# Reading an exchange constant from the resistivity of RAl₂ compounds

Conduction electrons in a magnetic RAl₂ compound scatter from disordered 4f moments. LaAl₂, taken here without a 4f moment, is the reference that removes the phonon part. The aim is to infer the strength of the electron–moment coupling, with its error, from resistivities made for this exercise.

## Build the model

Each magnetic ion couples to the electrons through

$$H=-G\sum_i\delta(\mathbf r-\mathbf R_i)\,\mathbf s\cdot\mathbf S_i ,$$

where $\mathbf s$ and $\mathbf S_i$ are spin operators in units of $\hbar$, $s=1/2$, and $G$ is an energy times a volume. The premises are free electrons of mass $m$ and density $n$, a degenerate electron gas, the Born approximation, and uncorrelated ion spins whose $2S+1$ levels are degenerate and equally occupied. Scattering is then elastic.

**Pause and predict.** What replaces the squared coupling when we sum over final spins and average over the ion's states?

Unpolarised spins obey $\langle S_aS_b\rangle=\delta_{ab}S(S+1)/3$. Hence, for either electron spin,

$$\langle(\mathbf s\cdot\mathbf S)^2\rangle=\frac{S(S+1)}{3}\,s(s+1)=\frac{S(S+1)}{4}.$$

Cross terms between different ions vanish because the spins are uncorrelated, so the rates of the ions add. With $n_a$ ions per volume and the density of states per spin $N=3n/(4E_F)$, the golden rule gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,n_aG^2\,\frac{S(S+1)}{4}\,N=\frac{3\pi\,n\,n_aG^2S(S+1)}{8\hbar E_F}.$$

A delta-function coupling scatters equally into all directions, and the average of $1-\cos\theta$ over the sphere is 1. This $\tau$ is therefore also the transport time, and $\rho=m/(ne^2\tau)$ becomes

$$\rho_{\rm spin}=\frac{3\pi m\,n_aG^2}{8\hbar e^2E_F}\,S(S+1).$$

No temperature appears.

**Pause and predict.** A rare-earth ion has a ground multiplet of fixed $J$. What happens to $S(S+1)$?

Within the multiplet, $\mathbf L+2\mathbf S=g\mathbf J$ and $\mathbf L+\mathbf S=\mathbf J$. Subtraction gives $\mathbf S=(g-1)\mathbf J$, so $S(S+1)$ is replaced by the de Gennes factor

$$x=(g-1)^2J(J+1).$$

The degeneracy premise now applies to the $2J+1$ levels. For $J=L+S$, the Landé formula gives $g-1=S/J$ and thus $x=S^2(J+1)/J$.

## Look at the data

Take trivalent ions with Hund's-rule ground terms, from 4f⁷ for Gd to 4f¹¹ for Er. The table lists resistivities in µΩ cm after subtraction of each sample's residual value. In the model, the moments are fully ordered at the residual measurement and add nothing to it. Both temperatures listed lie in the paramagnetic state.

| R | $S$ | $J$ | $x$ | at 200 K | at 300 K |
|---|---|---|---|---|---|
| Gd | 7/2 | 7/2 | 15.75 | 66.3 | 75.1 |
| Tb | 3 | 6 | 10.50 | 49.7 | 60.3 |
| Dy | 5/2 | 15/2 | 7.08 | 40.4 | 49.6 |
| Ho | 2 | 8 | 4.50 | 32.1 | 41.5 |
| Er | 3/2 | 15/2 | 2.55 | 26.5 | 36.2 |
| La | 0 | 0 | 0 | 18.4 | 28.7 |

Every entry has an independent standard error $\sigma$ = 0.5 µΩ cm.

Let $y_i=\rho_i-\rho_{\rm La}$ at one temperature. Assume that scattering rates add, that $G$, $n_a$ and $E_F$ are common to the series, and that any phonon mismatch with LaAl₂ is the same for all five magnetic compounds. Then

$$y_i=c+b\,x_i,\qquad b=\frac{3\pi m n_aG^2}{8\hbar e^2E_F}.$$

**Pause and predict.** The same La reading enters all five $y_i$. Does its error spoil the slope?

Least squares gives

$$b=\frac{\sum_i(x_i-\bar x)y_i}{S_{xx}},\qquad c=\bar y-b\bar x,\qquad S_{xx}=\sum_i(x_i-\bar x)^2 .$$

A common shift of the $y_i$ is multiplied by $\sum_i(x_i-\bar x)=0$. The La error leaves $b$ untouched and passes entirely into $c$. With $N_R=5$ magnetic compounds,

$$\sigma_b^2=\frac{\sigma^2}{S_{xx}},\qquad \sigma_c^2=\sigma^2\left(1+\frac1{N_R}+\frac{\bar x^2}{S_{xx}}\right).$$

The leading 1 in $\sigma_c^2$ is the La reading.

## Extract and test the slope

| Temperature | $b$ (µΩ cm) | $c$ (µΩ cm) |
|---|---|---|
| 200 K | 3.005 | 0.33 |
| 300 K | 2.976 | -0.20 |

The errors are $\sigma_b$ = 0.048 µΩ cm and $\sigma_c$ = 0.67 µΩ cm.

**Pause and predict.** Which three features of the model can these fits test?

1. **Temperature independence.** The slopes differ by 0.029 µΩ cm, less than the error $\sqrt2\,\sigma_b$ = 0.068 µΩ cm of their difference.
2. **The reference.** Both offsets $c$ are smaller in magnitude than $\sigma_c$, so the data show no resolved phonon mismatch with LaAl₂.
3. **The de Gennes factor.** The squared residuals of both lines, summed and divided by $\sigma^2$, give 4.5. The expected value is 6, from ten differences and four fitted parameters. Replacing $x$ by the bare $S(S+1)$ gives 82, more than ten times as much. The data favour the projected spin.

Could we force the lines through the origin to gain precision? With $c=0$, the unweighted estimate is $b_0=\sum x_iy_i/\sum x_i^2$, and the shared La error now survives:

$$\sigma_{b_0}^2=\frac{\sigma^2}{\sum x_i^2}+\sigma^2\frac{(\sum x_i)^2}{(\sum x_i^2)^2}.$$

This yields 0.052 µΩ cm, larger than $\sigma_b$. For these data, the line with a free offset gives the better slope of the two.

Two nearly parallel lines follow the readings, the one for 300 K lying above the one for 200 K, and each meets the axis $x=0$ close to its LaAl₂ reading. Plotted against the de Gennes factor are the tabulated resistivities, before subtraction of the reference, and the free-offset fits in the form $\rho_{\rm La}+c+bx$.

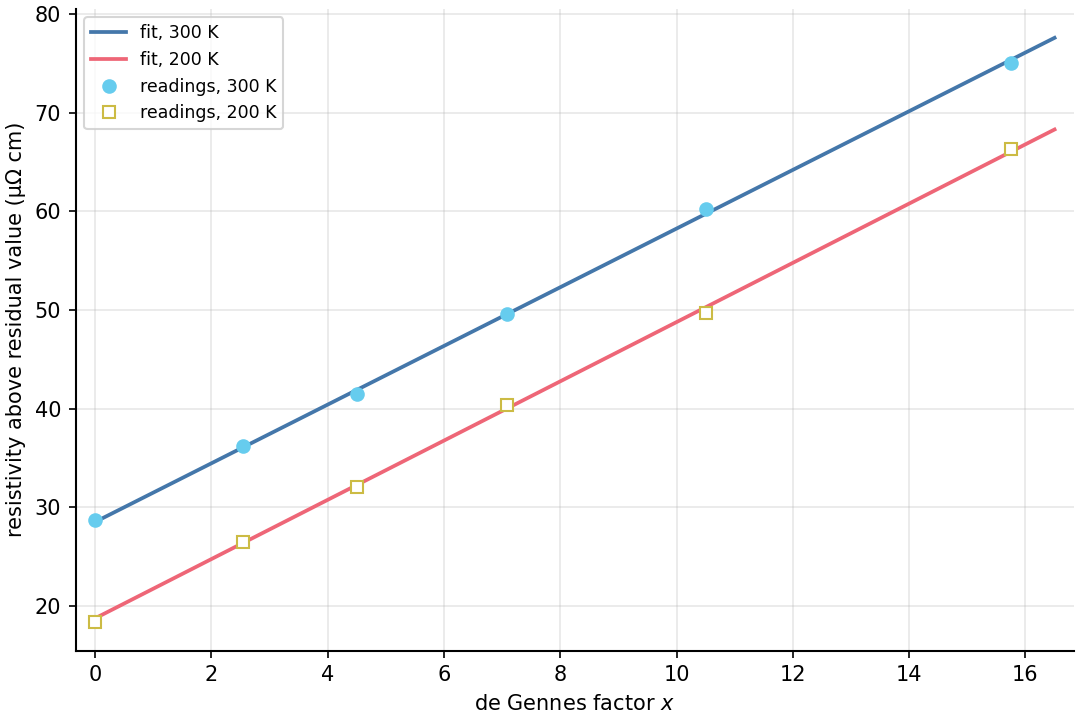

## Infer the coupling

The two slopes have equal, independent errors. Their mean is $b$ = 2.991 µΩ cm, with error $\sigma_{\bar b}=\sigma_b/\sqrt2$ = 0.034 µΩ cm.

To convert it, use an assumed ion density $n_a$ = 1.6 × 10²⁸ m⁻³, an assumed $z$ = 9 conduction electrons per formula unit, and the free-electron mass as the assumed $m$. With $n=zn_a$, the model has

$$E_F=\frac{\hbar^2(3\pi^2zn_a)^{2/3}}{2m},$$

which is 10.0 eV. Solving the slope formula gives

$$|G|=\left(\frac{8\hbar e^2E_F\,b}{3\pi m n_a}\right)^{1/2}.$$

**Pause and predict.** How large is the relative error of $|G|$ compared with that of $b$?

Since $|G|\propto b^{1/2}$, first-order propagation halves it:

$$\frac{\sigma_G}{|G|}=\frac{\sigma_{\bar b}}{2b}.$$

The result is

**$|G|$ = 17.17 ± 0.10 eV Å³**, or $n_a|G|$ = 0.275 eV.

The sign of $G$ cannot be recovered, because the resistivity contains $G^2$.

The quoted error covers the readings. The assumed parameters enter through

$$|G|\propto b^{1/2}\,z^{1/3}\,n_a^{-1/6}\qquad(m\text{ fixed}).$$

To first order, an increase of $n_a$ by one percent lowers $|G|$ by one sixth of a percent, while the same relative increase of $z$ raises it by one third of a percent.

As a closing check, insert $|G|$ into the scattering rate for Gd. With mean free path $\ell=\hbar k_F\tau/m$, the spin scattering alone gives $k_F\ell$ = 16. This exceeds 10, so the inferred coupling is consistent with the condition $k_F\ell\gg1$ for treating the electrons as wave packets between collisions.